Space-charge field of a weak light grating: limits and scaling for a model of Fe-doped InP

Result

Light of intensity I(x) = I₀(1 + m cos Kx), with m ≪ 1, produces in the steady state a space-charge field of the same period, with amplitude

|E₁| = m E_q √{ (E₀² + E_D²) / [E₀² + (E_D + E_q)²] },
E_D = K k_BT/e, E_q = e N_eff/(εK).

Here E₀ is the mean field along x, e > 0 the elementary charge, ε the static permittivity and N_eff the effective trap density defined below. Without a mean field the amplitude is m E_D/(1 + K²/k_D²), shifted by a quarter period from the light, and it is largest at the Debye wavenumber k_D = √[e²N_eff/(ε k_BT)].

Premises

• One kind of centre, density N_D, gives electrons to the conduction band under light. N⁺ is the density of ionised centres. Acceptors of density N_A < N_D are fully charged and take no part in the exchange.
• Electrons are the only mobile carriers and are nondegenerate, so their diffusion coefficient is μk_BT/e. Thermal ionisation and photovoltaic currents are left out.
• The electron density n is far below N_eff. The applied voltage fixes E₀.

Derivation

The steady Kukhtarev equations are

sI(N_D − N⁺) = γ n N⁺ (excitation balances capture),
J = eμnE + μk_BT dn/dx = constant,
dE/dx = (e/ε)(N⁺ − N_A − n).

Write each quantity as its mean plus Re[(amplitude) exp(iKx)], with amplitudes N₁, n₁, E₁, and keep first-order terms. For n₀ ≪ N_eff the mean of N⁺ is N_A, and the mean rates obey sI₀(N_D − N_A) = γn₀N_A. Dividing the first-order rate equation by this quantity gives

n₁/n₀ = m − N₁/N_eff, N_eff = N_A(N_D − N_A)/N_D.

Poisson's equation gives N₁/N_eff = iE₁/E_q + n₁/N_eff. The last term multiplies n₁/n₀ in the rate equation by 1 + n₀/N_eff, which is set to 1 by the premise. Constant current requires

E₁ = −(n₁/n₀)(E₀ + iE_D).

Eliminating n₁ yields

E₁ = −m E_q (E₀ + iE_D)/(E_q + E_D − iE₀),

whose modulus is the stated result. It also follows that |E₁|/E_q ≤ m and |n₁|/n₀ ≤ m. Each product dropped in the linearisation is therefore at most m times a term that was kept.

For the phase, write the field grating as −|E₁| cos(Kx + φ). Multiplying by the conjugate denominator gives, for E₀ > 0,

tan φ = [E_D(E_D + E_q) + E₀²]/(E₀E_q).

At E₀ = 0, φ = π/2 and the grating is +|E₁| sin Kx. The field points away from the bright fringe at x = 0, which has lost electrons.

Dimensional analysis

The constants s, γ, μ and I₀ have cancelled. What remains is K, k_BT/e, eN_eff/ε, E₀, E₁ and the pure number m. Volt and length are the two independent dimensions, so the five dimensional quantities form three groups. The natural field unit is

F = k_D k_BT/e = √(k_BT N_eff/ε).

With κ = K/k_D and f = E₀/F one has E_D = κF and E_q = F/κ, hence E_D E_q = F². The result becomes

A² ≡ (|E₁|/mF)² = (f² + κ²)/[(1 + κ²)² + κ²f²].

The scaled amplitude A is a function of κ and f alone.

Grating wavenumber K

No mean field. A = κ/(1 + κ²), with the limits

κ ≪ 1: A ≈ κ(1 − κ²), limited by diffusion;
κ ≫ 1: A ≈ (1/κ)(1 − 1/κ²), limited by the supply of traps.

The leading forms cross at κ = 1, which is also the maximum, A = 1/2. Half the maximum is reached at κ = 2 ± √3.

With a mean field. At fixed f > 0, expansion of A² gives

κ → 0: A ≈ f + κ²(1 − 2f² − f⁴)/(2f);
κ → ∞: A ≈ (1/κ)[1 − 1/κ² + (1 + f²)/κ⁴].

At short periods the mean field first enters in the second correction.

The maximum. Put y = κ². The derivative dA²/dy has the sign of 1 − 2f² − f⁴ − 2f²y − y². Two cases follow:

• f² < √2 − 1: the maximum lies at κ² = √(1 − 2f²) − f². For small f this is κ ≈ 1 − f².
• f² ≥ √2 − 1: A falls steadily with κ, and its upper bound f is approached as K → 0.

The peak at the Debye wavenumber thus belongs to E₀ = 0. A mean field moves it to longer periods and removes it at E₀ = F√(√2 − 1).

Crossovers. For f ≪ 1 the amplitude passes from A ≈ f to A ≈ κ at E_D = E₀, and from κ to 1/κ at E_D = E_q. For f ≫ 1 it passes directly from f to 1/κ, at E_q = E₀.

The plot below shows the scaled amplitude A against κ, with f held at 0, 0.2, √(√2 − 1) and 3. The two lower curves have a maximum near κ = 1, while the two upper ones fall throughout. Towards small κ the curves with a mean field level off at A = f, and towards large κ all four merge into 1/κ.

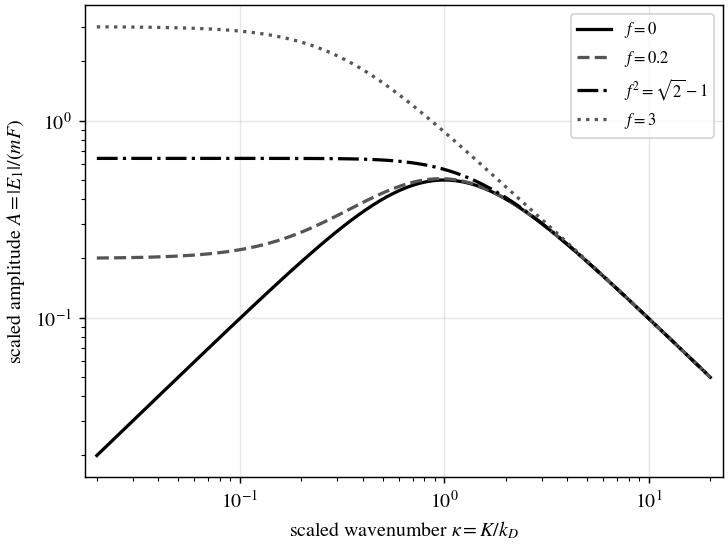

Mean field E₀

For E₀ ≪ E_D,

|E₁| ≈ m E_DE_q/(E_D + E_q) × {1 + (E₀²/2)[1/E_D² − 1/(E_D + E_q)²]}.

For E₀ ≫ E_D + E_q,

|E₁| ≈ m E_q[1 − E_q(E_q + 2E_D)/(2E₀²)].

The bracket in the first form is positive, and |E₁| rises with E₀ throughout, towards mE_q. The numerator of the result changes regime at E₀ = E_D and the denominator at E₀ = E_D + E_q. If E_D ≪ E_q, these are well separated and |E₁| ≈ mE₀ between them.

The phase starts at π/2, falls, and returns to π/2. Its minimum is at E₀² = E_D(E_D + E_q), where tan φ = 2√[E_D(E_D + E_q)]/E_q.

Trap density N_eff

N_eff enters through E_q alone.

Few traps, E_q → 0: |E₁| ≈ mE_q[1 − E_DE_q/(E₀² + E_D²)].
Many traps, E_q → ∞: |E₁| ≈ m√(E₀² + E_D²) × [1 − E_D/E_q + E_D²/E_q² − E₀²/(2E_q²)].

The leading forms cross at E_q = √(E₀² + E_D²), that is, at N_eff = (εK/e)√(E₀² + E_D²). In the second form the term in E₀² exceeds the linear one when E₀² > 2F².

Temperature T

With ε, N_eff, K and E₀ > 0 held fixed, T enters through E_D ∝ T.

E_D → 0: |E₁| ≈ m E₀E_q/√(E₀² + E_q²) × [1 − E_DE_q/(E₀² + E_q²)].
E_D → ∞: |E₁| ≈ mE_q(1 − E_q/E_D).

The first correction is negative: a little diffusion weakens a drift grating. Setting the derivative with respect to E_D to zero gives a minimum at E_D(E_D + E_q) = E₀², where |E₁| = mE_q√[E_D/(E_D + E_q)]. 

Modulation m

The linear result is proportional to m. Its correction can be found for any m < 1 when E_q → ∞. Then N⁺ stays at N_A, n is proportional to I, and the current equation with mean field E₀ gives

E = E₀√(1 − m²)/(1 + m cos Kx) + E_D m sin Kx/(1 + m cos Kx).

The first Fourier components of both terms carry the same factor M, so that

|E₁| = M√(E₀² + E_D²), M = 2[1 − √(1 − m²)]/m.

For small m, M ≈ m(1 + m²/4). For m → 1, M ≈ 2 − 2√[2(1 − m)].

Numbers for the setting

Given values: vacuum wavelength λ = 1300 nm, T = 300 K, m = 0.1, and E₀ = 5000 V/cm where a field is applied. The relative static permittivity of InP is 12.34 (300 K; compiled value, Rakita 2019). The photon energy is 0.954 eV, below the gap of 1.35 eV (300 K; compiled value, Wing 2021). The model lets light free electrons from the centres alone.

The centre stands for Fe. Its density N_D = 5 × 10¹⁶ cm⁻³ and the acceptor density N_A = 10¹⁵ cm⁻³ are assumed, so the fields below are those of the model. They give

N_eff = 9.80 × 10¹⁴ cm⁻³,
k_D = 7.46 × 10⁴ cm⁻¹, or a period 2π/k_D = 843 nm,
F = 1930 V/cm.

Two beams from vacuum meet a flat face at angles ±θ to its normal. The wavevector component along the face is conserved, so K = (4π/λ) sin θ and the period is Λ = λ/(2 sin θ). The Debye period exceeds λ/2 and is reached at θ = 50.5°. Without a mean field the amplitude there is mF/2 = 96.4 V/cm.

Three periods, fields in V/cm:

Λ (nm) | E_D | E_q | |E₁| at E₀ = 0 | |E₁| with E₀ | φ with E₀
1000 | 1620 | 2290 | 95.0 | 189 | 70.0°
5000 | 325 | 1.14 × 10⁴ | 31.6 | 448 | 26.8°
20000 | 81.2 | 4.57 × 10⁴ | 8.11 | 496 | 7.16°

Where the model sits:

• The maximum at finite K disappears at E₀ = 1240 V/cm. The applied field is larger, so the amplitude with field grows steadily with period, towards mE₀ = 500 V/cm.
• With f = 2.59, the leading forms in K cross where E_q = E₀, at Λ = 2190 nm.
• At Λ = 5000 nm, E_D < E₀ < E_q. The crossover density is 4.29 × 10¹⁴ cm⁻³, below N_eff, so this grating is on the many-trap side. Since E₀² > 2F², the quadratic term in E₀ exceeds the linear trap correction.
• At the same period E_D(E_D + E_q) < E₀². The model is on the low-E_D side of the minimum in T, where a small rise of E_D lowers |E₁|.